# Delta normalisation of continuum eigenfunctions

In a central potential of finite range, the reduced radial function of a continuum state oscillates out to infinity with an amplitude that tends to a nonzero constant, so its norm diverges. The golden-rule rates below need a definite amplitude. The problems below fix that amplitude and apply it to the detachment of an electron from H⁻ by light.

**Conventions.** Inner products are antilinear in the left factor. The particle has mass $m$ and, in a central potential, the reduced radial function $u(r)=r\,R(r)$ with inner product $\int_0^\infty u^*v\,dr$. The statement

$$\langle u_k|u_{k'}\rangle=\delta(k-k')$$

means the following. For smooth amplitudes $g,h$ that vanish outside a closed interval within $k>0$, the packets $\psi_g(r)=\int g(k)u_k(r)\,dk$ and $\psi_h$ are square integrable, and $\langle\psi_g|\psi_h\rangle=\int g^*h\,dk$. The function $u_k$ itself acts as a functional $f\mapsto\int u_k^*f\,dr$ on a dense space of test functions, such as smooth functions of compact support in $r>0$.

## Problem 1: From overlap to boundary term

Let $u_k$ be the real solution of

$$u_k''=\left[\frac{l(l+1)}{r^2}+U(r)-k^2\right]u_k ,$$

that behaves as $r^{l+1}$ at the origin. The real function $U=(2m/\hbar^2)\,V$ is bounded, piecewise continuous and zero beyond a radius $a$. Express $\int_0^R u_ku_{k'}\,dr$ by values at $R$, and evaluate it for the asymptote

$$u_k\to\sqrt{\tfrac{2}{\pi}}\,\sin\theta_k,\qquad \theta_k=kr-\tfrac{l\pi}{2}+\delta_l(k).$$

**Solution.** Define the Wronskian $W=u_ku_{k'}'-u_k'u_{k'}$. Its derivative is $u_ku_{k'}''-u_k''u_{k'}$. The centrifugal term and $U$ cancel, which leaves

$$W'=(k^2-k'^2)\,u_ku_{k'} .$$

Since $W(0)=0$, integration gives

$$\int_0^R u_ku_{k'}\,dr=\frac{W(R)}{k^2-k'^2}.$$

Write $\theta,\theta'$ for the phases at $r=R$. The asymptote contributes

$$W_{\rm as}=\frac{2}{\pi}\left[k'\sin\theta\cos\theta'-k\cos\theta\sin\theta'\right]
=\frac1\pi\left[(k+k')\sin(\theta-\theta')-(k-k')\sin(\theta+\theta')\right].$$

Division by $k^2-k'^2=(k-k')(k+k')$ yields

$$K_R(k,k')=\frac1\pi\left[\frac{\sin(\theta-\theta')}{k-k'}-\frac{\sin(\theta+\theta')}{k+k'}\right].$$

## Problem 2: The limit of a large radius

Take $\delta_l(k)$ continuously differentiable for $k>0$. Show that the overlap tends to $\delta(k-k')$ in the sense stated above.

**Solution.** For finite $R$ the order of integration may be exchanged:

$$\int_0^R\psi_g^*\psi_h\,dr=\iint g^*(k)h(k')\,\frac{W(R)}{k^2-k'^2}\,dk\,dk'.$$

Split the kernel into four parts, with $q=k-k'$ and $\Delta=\delta_l(k)-\delta_l(k')$.

1. **The peak.** From $\sin(\theta-\theta')=\sin(qR)\cos\Delta+\cos(qR)\sin\Delta$, the first term gives
$$\int\frac{\sin(qR)}{\pi q}\,C(q)\,dq,\qquad C(q)=\int g^*(k)h(k-q)\cos\Delta\,dk .$$
$C$ is continuously differentiable with compact support. Because $\int_{-\infty}^{\infty}\sin(x)/x\,dx=\pi$, Dirichlet's theorem gives the limit $C(0)=\int g^*h\,dk$.

2. **The phase-shift term.** The ratio $\sin\Delta/q$ is continuous, also at $q=0$. It multiplies $\cos(qR)$, so its integral vanishes by the Riemann–Lebesgue lemma.

3. **The sum term.** On the supports of $g$ and $h$, $k+k'$ stays above a positive number. The factor $\sin(\theta+\theta')$ contains $(k+k')R$, and the same lemma gives zero.

4. **The centrifugal tail.** For $r>a$ the solution is a combination of spherical Bessel functions. It equals its asymptote plus finitely many terms $\sin\theta_k$ or $\cos\theta_k$ times $(kr)^{-n}$, $n\ge1$. Hence the remainder $\rho=W-W_{\rm as}$ is bounded by a constant times $1/R$. Differentiation by $k$ brings down at most one factor $R$, so $\partial_k\rho$ is bounded by a constant. Since $\rho=0$ at $k=k'$, the mean value theorem gives
$$\left|\frac{\rho}{q}\right|\le B\,\min\!\left(1,\frac{1}{R|q|}\right)$$
with a constant $B$. Over $|q|<Q$, with $RQ>1$, the right side integrates to $2B[1+\ln(RQ)]/R$, which tends to zero.

The sum of the four limits is $\int g^*h\,dk$. With $g=h$ this also proves that $\psi_g$ is square integrable. Therefore the amplitude $\sqrt{2/\pi}$ gives

$$\langle u_k|u_{k'}\rangle=\delta(k-k').$$

The phase shift moves the nodes but leaves the amplitude unchanged.

## Problem 3: Change of label from wave number to energy

Find the factor that turns $u_k$ into $u_E$ with $\langle u_E|u_{E'}\rangle=\delta(E-E')$, where $E=\hbar^2k^2/2m$.

**Solution.** The map from $k>0$ to $E>0$ is increasing, so $\delta(k-k')=(dE/dk)\,\delta(E-E')$. Set $u_E=c\,u_k$ with $c>0$. Then $c^2\,dE/dk=1$, and $dE/dk=\hbar^2k/m$ gives

$$u_E=\sqrt{\frac{m}{\hbar^2k}}\;u_k\;\to\;\sqrt{\frac{2m}{\pi\hbar^2k}}\;\sin\!\left(kr-\tfrac{l\pi}{2}+\delta_l\right).$$

The square of $u_k$ is a density per wave number, that of $u_E$ a density per energy. For any square-integrable $f$,

$$\int|\langle u_k|f\rangle|^2\,dk=\int|\langle u_E|f\rangle|^2\,dE .$$

## Problem 4: A uniform force

On the whole line let $H=p^2/2m+Fx$ with $F>0$. Find its energy-normalised eigenfunctions and its spectrum.

**Solution.** In momentum space $x=i\hbar\,d/dp$, and the eigenvalue equation is of first order:

$$i\hbar F\,\frac{d\varphi_E}{dp}=\left(E-\frac{p^2}{2m}\right)\varphi_E .$$

Its solution, with the constant chosen for energy normalisation, is

$$\varphi_E(p)=\frac{1}{\sqrt{2\pi\hbar F}}\exp\!\left[\frac{i}{\hbar F}\left(\frac{p^3}{6m}-Ep\right)\right].$$

The cubic phases cancel in an overlap:

$$\int\varphi_E^*\varphi_{E'}\,dp=\frac{1}{2\pi\hbar F}\int e^{i(E-E')p/\hbar F}\,dp=\delta(E-E').$$

Now transform to position with $(2\pi\hbar)^{-1/2}\int e^{ipx/\hbar}\varphi_E\,dp$. Set $p=\hbar\beta t$ with

$$\beta=\left(\frac{2mF}{\hbar^2}\right)^{1/3}.$$

The cubic phase becomes $t^3/3$. With $\mathrm{Ai}(z)=\frac1{2\pi}\int e^{i(t^3/3+zt)}dt$, understood as an oscillatory integral, the result is

$$\psi_E(x)=\frac{\beta}{\sqrt F}\,\mathrm{Ai}\!\left[\beta\left(x-\frac EF\right)\right]
=\left(\frac{2m}{\hbar^2}\right)^{1/3}F^{-1/6}\,\mathrm{Ai}\!\left[\beta\left(x-\frac EF\right)\right].$$

The spectrum follows from the map $f\mapsto\int\varphi_E^*f\,dp$. It multiplies $f$ by a cubic phase and then takes a scaled Fourier transform. Both steps are unitary and map the Schwartz space of smooth, rapidly decreasing functions onto itself. On this dense space $H$ becomes multiplication by $E$, which is essentially self-adjoint there. So $H$ has a unique self-adjoint extension, and its spectrum is the whole real line. The functions $\psi_E$ are functionals on the Schwartz space and satisfy $\langle\psi_E|Hf\rangle=E\langle\psi_E|f\rangle$.

## Problem 5: The photodetachment continuum of H⁻

An H⁻ ion in a hydrogen process plasma absorbs a photon of energy $\hbar\omega$ from light polarised along $x$. Model the ion by one active electron bound to a fixed, neutral core by a zero-range well that acts on $l=0$ alone. The binding energy $\varepsilon_b=\hbar^2\kappa^2/2m$ is assumed to be 0.75 eV, and $m$ is the free-electron mass. Find the detachment cross section $\sigma$ and its value at a photon energy of 1.2 eV.

**Solution.** The normalised bound state is $u_0=\sqrt{2\kappa}\,e^{-\kappa r}$. The dipole operator leads from $l=0$ to $l=1$, where the well does not act. Thus $\delta_1=0$, and the final state is

$$u_k=\sqrt{\tfrac2\pi}\left[\frac{\sin kr}{kr}-\cos kr\right],$$

whose asymptote is $\sqrt{2/\pi}\,\sin(kr-\pi/2)$. The radial dipole integral is

$$D_k=\int_0^\infty u_k\,r\,u_0\,dr
=2\sqrt{\frac{\kappa}{\pi}}\left[\frac{1}{\kappa^2+k^2}-\frac{\kappa^2-k^2}{(\kappa^2+k^2)^2}\right]
=4\sqrt{\frac{\kappa}{\pi}}\,\frac{k^2}{(\kappa^2+k^2)^2}.$$

The normalisation can be checked here. The free $l=1$ functions are complete, so $\int_0^\infty D_k^2\,dk$ must equal $\langle r^2\rangle$ in the bound state. Both sides are $1/(2\kappa^2)$.

For a light field of amplitude $\mathcal E$, Fermi's golden rule with energy-normalised final states gives the rate $(2\pi/\hbar)(e\mathcal E/2)^2|\langle E|x|0\rangle|^2$. Multiplication by $\hbar\omega$ and division by the intensity $\varepsilon_0c\,\mathcal E^2/2$ yields

$$\sigma=4\pi^2\alpha\,\hbar\omega\,|\langle E|x|0\rangle|^2,\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c}.$$

With the polar axis along $x$, the angular factor is $1/\sqrt3$. Problem 3 supplies $|\langle E|x|0\rangle|^2=\frac13\,\frac{m}{\hbar^2k}\,D_k^2$. Energy conservation reads $\hbar\omega=\hbar^2(\kappa^2+k^2)/2m$, and so

$$\sigma=\frac{32\pi\alpha}{3}\,\frac{\kappa k^3}{(\kappa^2+k^2)^3}.$$

Integrated over photon energy, this gives $2\pi^2\alpha\hbar^2/m$, the Thomas–Reiche–Kuhn value for one electron. Setting the derivative of $\ln\sigma$ to zero, $3/k=6k/(\kappa^2+k^2)$, puts the maximum at $k=\kappa$, or $\hbar\omega=2\varepsilon_b$. Its height is $4\pi\alpha/(3\kappa^2)$.

For the assumed binding energy the model gives:

| Quantity | Value |
|---|---|
| Decay constant $\kappa$ | 4.44 nm⁻¹ |
| Electron energy $\hbar\omega-\varepsilon_b$ | 0.450 eV |
| Wave number $k$ | 3.44 nm⁻¹ |
| Squared asymptotic amplitude of $u_E$ | 2.43 eV⁻¹ nm⁻¹ |
| Cross section at the given photon energy | 0.141 Å² |
| Maximum cross section | 0.155 Å² |

## Problem 6: The same continuum in a static field

A uniform static field of 1000 V/mm gives the electron the potential energy $Fx$, with $F$ equal to $e$ times the field strength. The light is still polarised along $x$. Find the cross section near threshold, as a function of $\varepsilon=\hbar\omega-\varepsilon_b$.

Use three premises. The bound state keeps its zero-field form and energy. The final state feels the field alone. Across the bound orbital, the final wave $\Psi$ is replaced by its value and gradient at the origin.

**Solution.** The three-dimensional orbital is $\phi_0=\sqrt{\kappa/2\pi}\,e^{-\kappa r}/r$. By parity the value $\Psi(0)$ and the transverse gradient drop out of the dipole element, which leaves

$$\langle\Psi|x|\phi_0\rangle=M\,\partial_x\Psi^*(0),\qquad M=\int x^2\phi_0\,d^3r=\frac{8\pi}{\kappa^4}\sqrt{\frac{\kappa}{2\pi}} .$$

The final states are $\psi_{E_x}(x)\,e^{i\mathbf q\cdot\boldsymbol\rho}/2\pi$, where $\boldsymbol\rho$ is the transverse position and $\mathbf q$ the transverse wave vector. They are normalised to $\delta(E_x-E_x')\,\delta^2(\mathbf q-\mathbf q')$. The sum of $|\partial_x\Psi(0)|^2$ per unit energy is

$$G(\varepsilon)=\int dE_x\int\frac{d^2q}{4\pi^2}\,|\psi_{E_x}'(0)|^2\,\delta\!\left(\varepsilon-E_x-\frac{\hbar^2q^2}{2m}\right)
=\frac{m}{2\pi\hbar^2}\int_{-\infty}^{\varepsilon}|\psi_{E_x}'(0)|^2\,dE_x .$$

Problem 4 gives $\psi_{E_x}'(0)=(\beta^2/\sqrt F)\,\mathrm{Ai}'(-\beta E_x/F)$. Set $E_F=F/\beta$ and $\eta=\varepsilon/E_F$. Then

$$G=\frac{m\beta^3}{2\pi\hbar^2}\int_{-\eta}^{\infty}\mathrm{Ai}'(z)^2\,dz .$$

From $\mathrm{Ai}''=z\,\mathrm{Ai}$, one finds that $\frac13[z\,\mathrm{Ai}'^2-z^2\mathrm{Ai}^2+2\,\mathrm{Ai}\,\mathrm{Ai}']$ has the derivative $\mathrm{Ai}'^2$. The integral is therefore $g(\eta)/3$ with

$$g(\eta)=\eta\,\mathrm{Ai}'(-\eta)^2+\eta^2\mathrm{Ai}(-\eta)^2-2\,\mathrm{Ai}(-\eta)\,\mathrm{Ai}'(-\eta).$$

Insertion into $\sigma=4\pi^2\alpha\,\hbar\omega\,M^2G$ gives

$$\sigma_F=\frac{32\pi^2\alpha}{3}\,\frac{\beta^3}{\kappa^5}\,\frac{\hbar\omega}{\varepsilon_b}\,g(\eta).$$

**Zero-field limit.** Hold $\varepsilon>0$ fixed and let $F\to0$, so that $\eta\to\infty$. The Airy asymptotes turn the first two terms of $g$ into $(\eta^{3/2}/\pi)(\cos^2+\sin^2)$ of a common phase, while the third stays bounded. Hence $g\to\eta^{3/2}/\pi$ in leading order. Since $\beta^3\eta^{3/2}=k^3$, the cross section tends to $(32\pi\alpha/3)(k^3/\kappa^5)(\hbar\omega/\varepsilon_b)$. To leading order in $k/\kappa$ this is the result of Problem 5. 

**At threshold.** Here $\mathrm{Ai}(0)\,\mathrm{Ai}'(0)=-1/(2\pi\sqrt3)$ gives $g(0)=1/(\pi\sqrt3)$, so

$$\sigma_F(\varepsilon=0)=\frac{32\pi\alpha}{3\sqrt3}\,\frac{\beta^3}{\kappa^5}.$$

For the given field, $1/\beta$ is 3.36 nm and $E_F$ is 3.36 meV. With the assumed binding energy, the model's threshold cross section is 2.16 × 10⁻⁴ Å². The next table compares $g$ with its zero-field counterpart, which is $\eta^{3/2}/\pi$ above threshold and zero otherwise.

| $\varepsilon$ (meV) | $g(\eta)$ with field | Zero-field counterpart |
|---|---|---|
| -3 | 0.0451 | 0 |
| 0 | 0.184 | 0 |
| 3 | 0.297 | 0.268 |
| 10 | 1.82 | 1.63 |
| 30 | 8.33 | 8.47 |

The integral of $\mathrm{Ai}'^2$ is positive for every real $\eta$. In this model the field therefore opens detachment below the zero-field threshold, in line with a final-state spectrum that covers the whole real line.

The plot below shows $g(\eta)$ and its zero-field counterpart against $\varepsilon$, for a fixed field of 1000 V/mm. With the field, a tail reaches below $\varepsilon=0$, and above it $g$ rises in steps that oscillate about the zero-field curve.

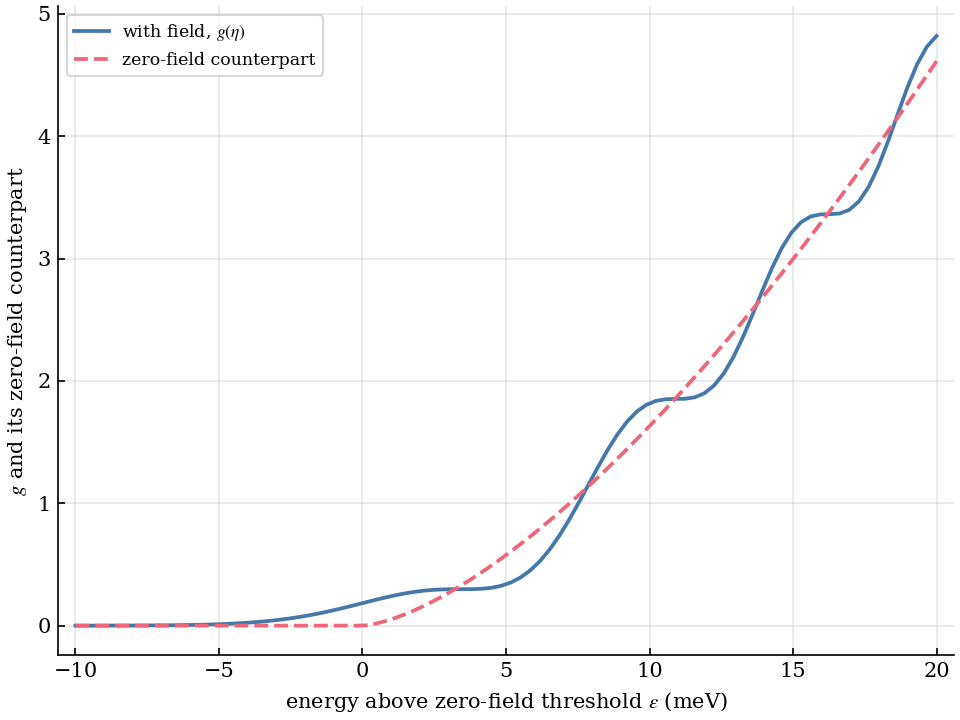

